\section*{Stateful NAND with three tunnel junctions: finding the voltage window}

The stateful gate of this problem stores its inputs and its output as resistance states of magnetic tunnel junctions. Here one voltage pulse acts on two input junctions and one output junction, and the input states decide whether the output switches.

\subsection*{Problem}

Three identical CoFeB/MgO junctions $A$, $B$ and $Y$ are specified by
\begin{itemize}
\item parallel-state resistance $R = 5\ \mathrm{k\Omega}$,
\item TMR ratio $T = (R_{\mathrm{AP}}-R_{\mathrm{P}})/R_{\mathrm{P}} = 1$, with $R_{\mathrm{P}}=R$,
\item critical current $I_c = 40\ \mu\mathrm{A}$ for switching from parallel (P) to antiparallel (AP).
\end{itemize}
Logic 0 is P and logic 1 is AP. The inputs $A$ and $B$ are connected in parallel, and this pair is in series with the output $Y$. Before each operation $Y$ is preset to 0. A pulse of voltage $V$ is then applied across the whole circuit.

The model rests on these premises:
\begin{itemize}
\item Each junction has two resistances, $R$ and $R(1+T)$, independent of bias.
\item The current passes through all three junctions in the sense that favours AP. A junction in P switches if its current exceeds $I_c$ and stays in P if its current is below $I_c$. A junction in AP stays in AP.
\item The pulse lasts long enough for the output to switch, and the wires have no resistance until part (d).
\end{itemize}

\begin{enumerate}
\item[(a)] Derive the range of $V$ in which $Y$ becomes $A$ NAND $B$, and evaluate it.
\item[(b)] The critical current of $Y$ may deviate from $I_c$ by a fraction up to $\delta$ in either direction. Which $V$ tolerates the largest $\delta$? Find the output currents at this voltage.
\item[(c)] Show that the inputs keep their states.
\item[(d)] An access transistor adds a constant series resistance $R_s$. With the voltage from (b) and the nominal $I_c$, how large may $R_s$ be?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) The voltage window.}
The parallel pair has one of three resistances, labelled by the input bits:
\begin{equation}
R_{00}=\frac{R}{2},\qquad
R_{01}=R_{10}=R\,\frac{1+T}{2+T},\qquad
R_{11}=R\,\frac{1+T}{2}.
\label{eq:rin}
\end{equation}
The middle value is the product $R\cdot R(1+T)$ divided by the sum $R(2+T)$. Since $Y$ starts in P, its initial current is
\begin{equation}
I_{ab}=\frac{V}{R+R_{ab}} .
\label{eq:current}
\end{equation}
NAND requires $Y$ to switch to 1 for inputs 00, 01 and 10, and to remain 0 for 11. For $T>0$ the resistances are ordered as $R_{00}<R_{01}<R_{11}$, so the currents are ordered as $I_{00}>I_{01}>I_{11}$. If the output switches for 01, it therefore also switches for 00. Two conditions remain, $I_{01}>I_c$ and $I_{11}<I_c$. With (\ref{eq:rin}) and (\ref{eq:current}) they become
\begin{equation}
V_{\min}=I_cR\left[1+\frac{1+T}{2+T}\right]
\;<\;V\;<\;
I_cR\left[1+\frac{1+T}{2}\right]=V_{\max}.
\label{eq:window}
\end{equation}
The voltage scale is
\begin{equation}
I_cR=(40\ \mu\mathrm{A})(5\ \mathrm{k\Omega})
=0.200\ \mathrm{V},
\end{equation}
and the limits are
\begin{equation}
V_{\min}=0.333\ \mathrm{V},\qquad
V_{\max}=0.400\ \mathrm{V}.
\end{equation}
Subtracting the limits gives the width
\begin{equation}
V_{\max}-V_{\min}=I_cR\,\frac{T(1+T)}{2(2+T)}
=66.7\ \mathrm{mV}.
\end{equation}
The width vanishes at $T=0$, where the input states no longer change the current.

\paragraph{(b) The most tolerant voltage.}
By (\ref{eq:current}) and (\ref{eq:window}), the two deciding currents are $I_{01}=I_cV/V_{\min}$ and $I_{11}=I_cV/V_{\max}$. The first must exceed the highest critical current, $(1+\delta)I_c$. The second must stay below the lowest, $(1-\delta)I_c$. Hence
\begin{equation}
\delta<\frac{V}{V_{\min}}-1
\qquad\mathrm{and}\qquad
\delta<1-\frac{V}{V_{\max}} .
\end{equation}
The first bound rises with $V$ and the second falls, so the smaller of the two is largest where they are equal:
\begin{equation}
V^{*}=\frac{2V_{\min}V_{\max}}{V_{\min}+V_{\max}}
=0.364\ \mathrm{V}.
\end{equation}
Inserting $V^{*}$ into either bound gives
\begin{equation}
\delta^{*}=\frac{V_{\max}-V_{\min}}{V_{\max}+V_{\min}}
=\frac{T(1+T)}{T^2+9T+12}
=9.09\,\% .
\end{equation}
Every deviation smaller than $\delta^{*}$ is tolerated. The factor $I_cR$ has cancelled, so in this model the tolerance depends on the TMR ratio alone. The currents at $V^{*}$, before the output switches, are:

\begin{center}
\begin{tabular}{cccc}
\hline
Inputs $AB$ & $R_{ab}$ (k$\Omega$) & $I_{ab}$ ($\mu$A) & Final $Y$ \\
\hline
00 & 2.50 & 48.5 & 1 \\
01, 10 & 3.33 & 43.6 & 1 \\
11 & 5 & 36.4 & 0 \\
\hline
\end{tabular}
\end{center}

The first two rows lie above $I_c=40\ \mu\mathrm{A}$ and the last lies below it, which is the NAND truth table.

\paragraph{(c) The inputs.}
An input in AP is stable by the stated current sense, so the inputs in P decide. For 00 each input carries half the total current, $V/(3R)$. For 01 or 10 the input in P takes the fraction $(1+T)/(2+T)$ of the total current:
\begin{equation}
I_{\mathrm{in}}=\frac{1+T}{2+T}\,I_{01}
=\frac{V}{R}\,\frac{1+T}{3+2T}.
\label{eq:input}
\end{equation}
This is the larger of the two, because $3(1+T)>3+2T$ for $T>0$. Requiring $I_{\mathrm{in}}<I_c$ gives
\begin{equation}
V<V_d=I_cR\,\frac{3+2T}{1+T}=0.500\ \mathrm{V}.
\end{equation}
To see whether this condition shortens the window, compare it with the upper limit:
\begin{equation}
V_d-V_{\max}=I_cR\,\frac{3-T^2}{2(1+T)} .
\end{equation}
The difference is positive for $T<\sqrt3$. The given junctions satisfy this, so their inputs are undisturbed throughout (\ref{eq:window}). For $T>\sqrt3$, $V_d$ replaces $V_{\max}$ as the upper limit of the gate.

How does the usable voltage window depend on the TMR ratio? The plot shows $V_{\min}$, $V_{\max}$ and $V_d$ against $T$, with $R=5\ \mathrm{k\Omega}$ and $I_c=40\ \mu\mathrm{A}$ held fixed. The gate works above $V_{\min}$ and below the lower of the other two curves, a window that opens at $T=0$ and is widest at $T=\sqrt3$, where $V_{\max}$ and $V_d$ cross.

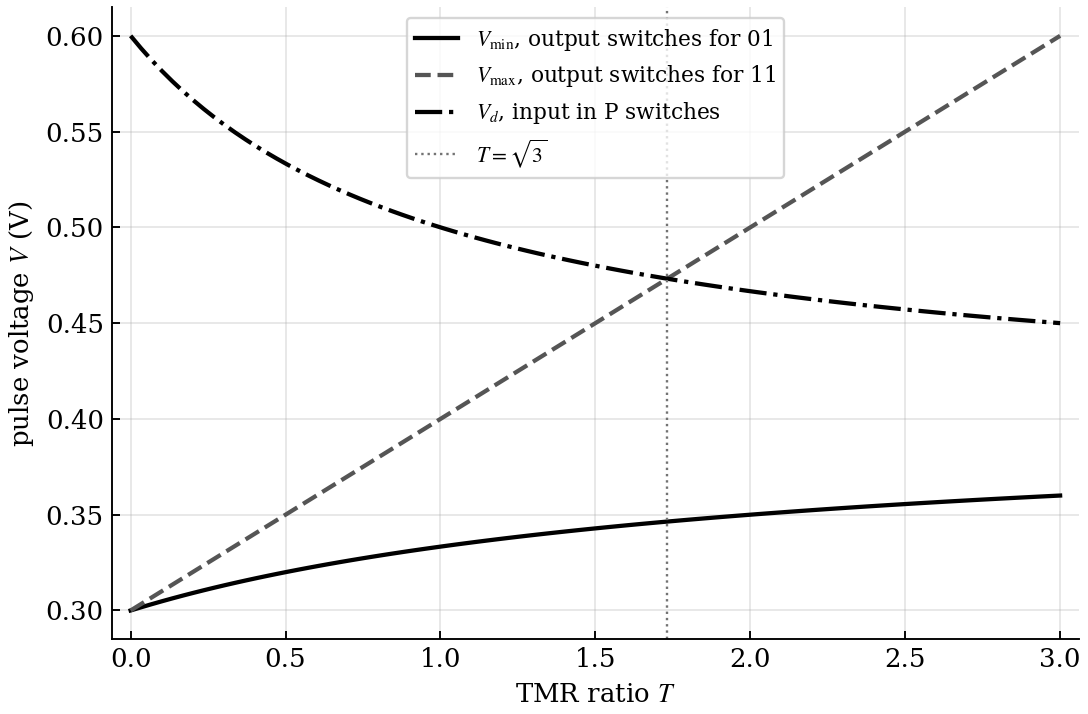

At $V^{*}$ the largest current in a P input is $29.1\ \mu\mathrm{A}$. It is also below $(1-\delta^{*})I_c=36.4\ \mu\mathrm{A}$, so the inputs may have the same spread of critical currents as the output. When $Y$ switches, its resistance rises and the voltage across the input pair falls. The input currents then decrease, and the inputs remain safe until the pulse ends.

\paragraph{(d) Series resistance.}
With $R_s$ in the circuit, the denominator of (\ref{eq:current}) becomes $R+R_{ab}+R_s$. Both limits in (\ref{eq:window}) shift upwards by $I_cR_s$, and their separation is unchanged. At fixed $V^{*}$ all currents fall, so the case 11 and the inputs in P remain safe. The condition that can fail is switching for 01 or 10, which requires $V^{*}>V_{\min}+I_cR_s$:
\begin{equation}
R_s<\frac{V^{*}-V_{\min}}{I_c}
=\frac{30.3\ \mathrm{mV}}{40\ \mu\mathrm{A}}
=0.758\ \mathrm{k\Omega}.
\end{equation}
A larger $R_s$ requires a higher pulse voltage. Raising $V$ by $I_cR_s$ restores its distance from both limits.

\subsection*{Answers}

\begin{itemize}
\item[(a)] The gate performs NAND for $0.333\ \mathrm{V}<V<0.400\ \mathrm{V}$.
\item[(b)] The most tolerant voltage is $V^{*}=0.364\ \mathrm{V}$, with $\delta^{*}=9.09\,\%$.
\item[(c)] The inputs keep their states throughout the window, since $T<\sqrt3$.
\item[(d)] At $V^{*}$ the series resistance must stay below $0.758\ \mathrm{k\Omega}$.
\end{itemize}